# How to read a band interpolated from a grid

A band can be computed at a few wavevectors $k$, turned into hopping amplitudes between cells, and summed back at any $k$. Each amplitude carries a phase $e^{ikR}$, with $R$ the distance in lattice periods $a$. Here the grid has 8 points across the full zone, half of which is drawn, and the system is a model chain with two potential wells per cell.

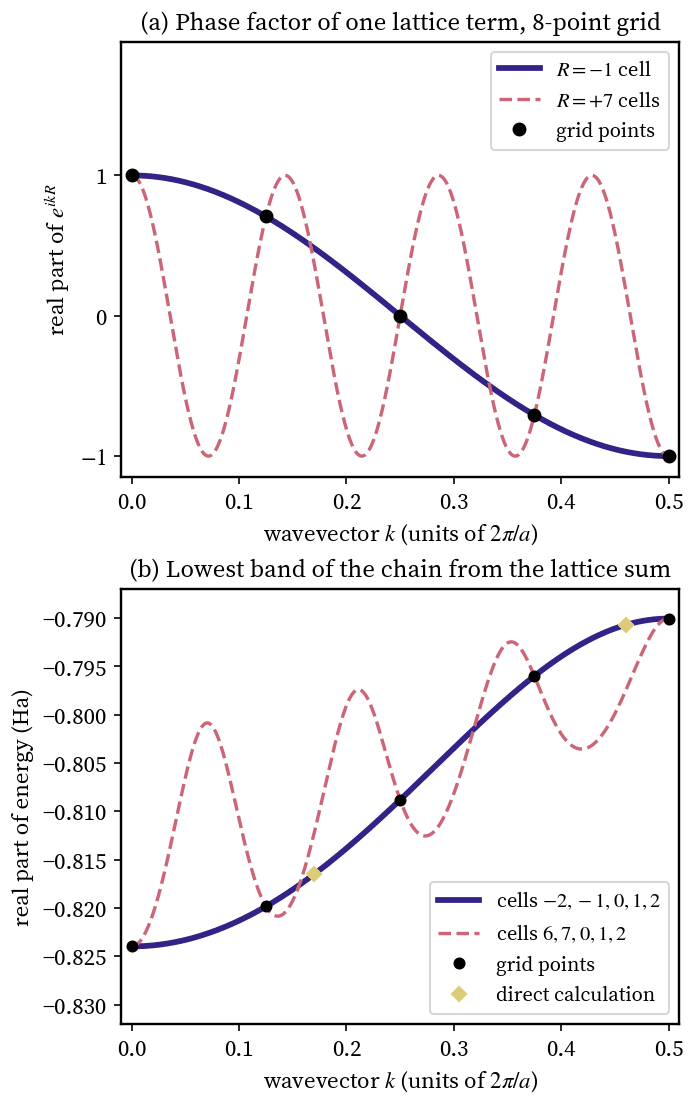

**1. Start at the black dots in (a).** Both curves pass through every one. The phases for $R=+7$ and $R=-1$ differ by the factor $e^{8ika}$, which is 1 whenever $k$ is a multiple of $\frac18(2\pi/a)$. The grid data therefore cannot tell the two cells apart.

**2. Find the crossings without dots.** There are two in (a). Only the real part is drawn, and at these points the imaginary parts are opposite: the phases are complex conjugates. A crossing means full agreement only where $e^{8ika}=1$.

**3. Carry the choice into (b).** Both curves use the same amplitudes, up to two cells away; only the cell labels of the leftward hops differ. At the first dashed hump, the vertical distance to the solid curve is about 0.022 Ha. The solid band rises by about 0.034 Ha in all, so relabelling alone causes an error of roughly 65% of the bandwidth.

**4. Compare slopes at the middle dot.** The energies agree, but the slope sets the electron's velocity, and the two curves send the electron in opposite directions. Matching every grid energy doesn't secure the derivatives.

**5. Use the diamonds to decide.** They are direct calculations away from the grid, and the right-hand one separates the curves most clearly. The curve it picks uses the shortest equivalent hops. That choice works because the amplitudes decay with distance: what the grid stores under "$-1$ or $+7$" is almost entirely the hop to the adjacent cell.

**6. Return to the axis label.** It says "real part" because relabelling only the leftward hops breaks their conjugate pairing with the rightward ones. Between grid points, the dashed energies are generally complex.